\section*{Office hours: the single power law behind $1-4/\nu$}

\textbf{Student:} The thermal diffusion factor of a binary mixture is supposed to vanish when the unlike molecules repel as $r^{-4}$. I want to use that for GeCl$_4$--H$_2$ at 1100 K, but those molecules also attract each other. Where does the argument forbid that?

\textbf{Lecturer:} Let us find the line. Take a dilute classical gas with spherical potentials and elastic collisions. In the first Chapman--Enskog approximation
\begin{equation}
\alpha_T=(6C^*-5)\,G ,
\end{equation}
where $G$ contains the masses, the composition and other ratios of collision integrals. The factor $6C^*-5$ belongs to the unlike pair alone. With relative kinetic energy $E$, impact parameter $b$ and deflection angle $\chi$, define
\begin{equation}
Q(E)=2\pi\int_0^\infty(1-\cos\chi)\,b\,db,\qquad
\Omega_s=\frac{1}{(s+1)!\,\pi\sigma^2}\int_0^\infty x^{s+1}e^{-x}Q(xk_BT)\,dx ,
\end{equation}
with $x=E/k_BT$ and $C^*=\Omega_2/\Omega_1$. Hard spheres of diameter $\sigma$ have $Q=\pi\sigma^2$, so both $\Omega_s$ and $C^*$ equal 1.

\textbf{Student:} No power law yet.

\textbf{Lecturer:} It comes now. If the potential is $Kr^{-\nu}$ with $K>0$ and $\nu>1$, the one length that $K$ and $E$ can form is $(K/E)^{1/\nu}$. Hence $Q\propto E^{-2/\nu}$, and
\begin{equation}
C^*=\frac{\Gamma(4-2/\nu)/3!}{\Gamma(3-2/\nu)/2!}=1-\frac{2}{3\nu},
\qquad 6C^*-5=1-\frac4\nu .
\end{equation}
The assumption is that the pair has a single power law. An attraction adds an energy scale $\varepsilon$, and then $Q$ may depend on $\varepsilon/E$ as well.

\textbf{Student:} Then start from the hard-sphere limit, $\nu\to\infty$, and put the attraction back. More attraction means more collisions, so I expect more thermal diffusion.

\textbf{Lecturer:} The size of $Q$ cancels in $C^*$; its dependence on energy does not. We can calculate that. Keep the hard core at $r=\sigma$ and add
\begin{equation}
V(r)=-\varepsilon\left(\frac{\sigma}{r}\right)^6,\qquad r>\sigma .
\end{equation}
Write $\beta=b/\sigma$, $u=\sigma/r$ and $\eta=\varepsilon/E$. A trajectory that hits the core is deflected by
\begin{equation}
\chi=\pi-2\beta\int_0^1\frac{du}{\sqrt{1-\beta^2u^2+\eta u^6}} .
\end{equation}
To first order in $\eta$ this is $\chi_0+\delta$, with
\begin{equation}
\chi_0=\pi-2\arcsin\beta,\qquad
\delta=\eta\,\beta\int_0^1\frac{u^6\,du}{(1-\beta^2u^2)^{3/2}} .
\end{equation}

\textbf{Student:} But the attraction also pulls in molecules with $b>\sigma$. You have lost those.

\textbf{Lecturer:} They enter at a higher order. For small $\eta$ the core is reached when $\beta^2<1+\eta$. The extra band in $\beta$ has a width of order $\eta$. Its collisions are grazing, with $\chi$ at most of order $\sqrt\eta$, so $1-\cos\chi$ is at most of order $\eta$ there. The product is of order $\eta^2$. Trajectories that miss the core have $\chi$ of order $\eta$, and they too contribute at order $\eta^2$.

So integrate over $0<\beta<1$. Since $1-\cos\chi_0=2(1-\beta^2)$ and $\sin\chi_0=2\beta\sqrt{1-\beta^2}$,
\begin{equation}
\frac{Q}{\pi\sigma^2}=1+c\,\eta,\qquad
c=4\int_0^1\!d\beta\,\beta^3\sqrt{1-\beta^2}\int_0^1\frac{u^6\,du}{(1-\beta^2u^2)^{3/2}} .
\end{equation}

\textbf{Student:} That double integral looks like a job for a computer.

\textbf{Lecturer:} It can be done by hand. Expand $(1-\beta^2u^2)^{-3/2}$ in powers of $\beta^2u^2$. All terms are positive, so they may be integrated one by one. The $\beta$ integrals are beta functions, and their gamma functions cancel against the binomial coefficients:
\begin{equation}
c=\sum_{j=0}^{\infty}\frac{8(j+1)}{(2j+3)(2j+5)(2j+7)} .
\end{equation}
Partial fractions turn each term into
\begin{equation}
-\frac12\left(\frac1{2j+3}-\frac1{2j+5}\right)
+\frac52\left(\frac1{2j+5}-\frac1{2j+7}\right),
\end{equation}
and both parts telescope:
\begin{equation}
c=-\frac12\cdot\frac13+\frac52\cdot\frac15=\frac13 .
\end{equation}

\textbf{Student:} Fine, but $\eta=\varepsilon/E$ is not small for slow collisions, and the thermal average includes them.

\textbf{Lecturer:} Put $t=\varepsilon/k_BT$ and look at $x<t$. There $Q/\pi\sigma^2$ is a function of $x/t$ that grows as $(x/t)^{-1/3}$ when $x\to0$, because the $r^{-6}$ attraction sets the capture distance. With the weight $x^2dx$ of $\Omega_1$, this region contributes at order $t^3$. In $\Omega_2$ the order is higher still. The terms linear in $t$ are therefore safe:
\begin{align}
\Omega_1&=\frac12\int_0^\infty x^2e^{-x}\left(1+\frac{t}{3x}\right)dx=1+\frac t6,\\
\Omega_2&=\frac16\int_0^\infty x^3e^{-x}\left(1+\frac{t}{3x}\right)dx=1+\frac t9 .
\end{align}
Their ratio is $C^*=1-t/18$ to first order, which gives
\begin{equation}
6C^*-5=1-\frac{\varepsilon}{3k_BT} .
\end{equation}

\textbf{Student:} A minus sign. So the attraction raises the cross-section and still lowers this factor.

\textbf{Lecturer:} Yes, because it raises $Q$ more for slow collisions than for fast ones. A soft repulsion also makes $Q$ fall with energy. Set $4/\nu=\varepsilon/3k_BT$, and the attraction has the same effect on this factor as a pure repulsion with exponent
\begin{equation}
\nu_{\mathrm{eff}}=\frac{12k_BT}{\varepsilon} .
\end{equation}

\textbf{Student:} Now give me GeCl$_4$--H$_2$. Don't you need a diameter?

\textbf{Lecturer:} No. The diameter cancels in $C^*$, and so does the reduced mass. We need the depth of the attraction at contact. I assume $\varepsilon/k_B=200$ K for the unlike pair, so the numbers belong to this model. At 1100 K,
\begin{equation}
\frac{\varepsilon}{k_BT}=0.182,\qquad
\frac{\varepsilon}{3k_BT}=0.0606,\qquad
6C^*-5=0.939 .
\end{equation}
The hard-sphere value is 1, so the first correction lowers the factor by 6.06 \%. The equivalent exponent is $\nu_{\mathrm{eff}}=66$.

\textbf{Student:} Then I can lower $\alpha_T$ by the same percentage.

\textbf{Lecturer:} That doesn't follow. The attraction also changes the collision integrals inside $G$, and we have not calculated that change. Our percentage applies to $6C^*-5$, the factor in which the zero at $\nu=4$ arises.

\textbf{Student:} And what becomes of that zero once there are two energy scales? There is no single $\nu$ left to set equal to 4.

\textbf{Lecturer:} Go back to the definition of $\Omega_1$ and use $E$ as the integration variable. The temperature then appears in the prefactor $(k_BT)^{-3}$ and in $e^{-E/k_BT}$. Differentiation gives
\begin{equation}
\frac{d\ln\Omega_1}{d\ln T}=-3+\frac{\int_0^\infty x^3e^{-x}Q\,dx}{\int_0^\infty x^2e^{-x}Q\,dx}=3(C^*-1),
\end{equation}
and therefore
\begin{equation}
6C^*-5=1+2\,\frac{d\ln\Omega_1}{d\ln T} .
\end{equation}
This holds without a power law. The factor vanishes where the logarithmic slope of $\Omega_1$ is $-1/2$. For a single power law the slope is $-2/\nu$ at every temperature, so the zero selects an exponent. With an additional energy scale the slope can vary with temperature, and the condition has to be tested at the temperature of the gas.

A single power law with $\nu=66$ keeps the same $6C^*-5$ at every temperature, whereas the hard core with attraction has a factor that rises with $T$ towards the hard-sphere value. The plot shows both, the second to first order with $\varepsilon/k_B=200$ K held fixed. They agree only at 1100 K, the temperature for which we found that exponent.

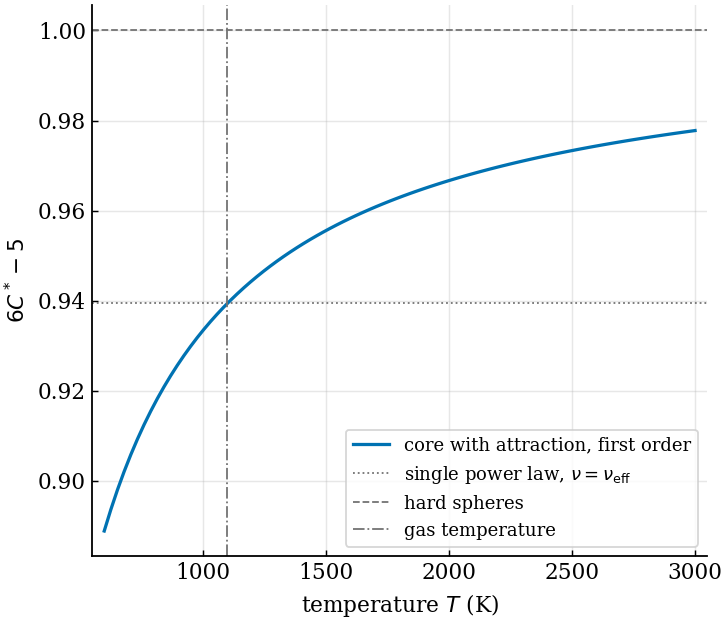

\textbf{Student:} So for our pair I should ask for the slope at 1100 K.

\textbf{Lecturer:} Yes. In the model, to first order, the slope is $-\varepsilon/6k_BT=-0.0303$. Its magnitude is smaller than $1/2$, so $6C^*-5$ keeps the sign it has for hard spheres.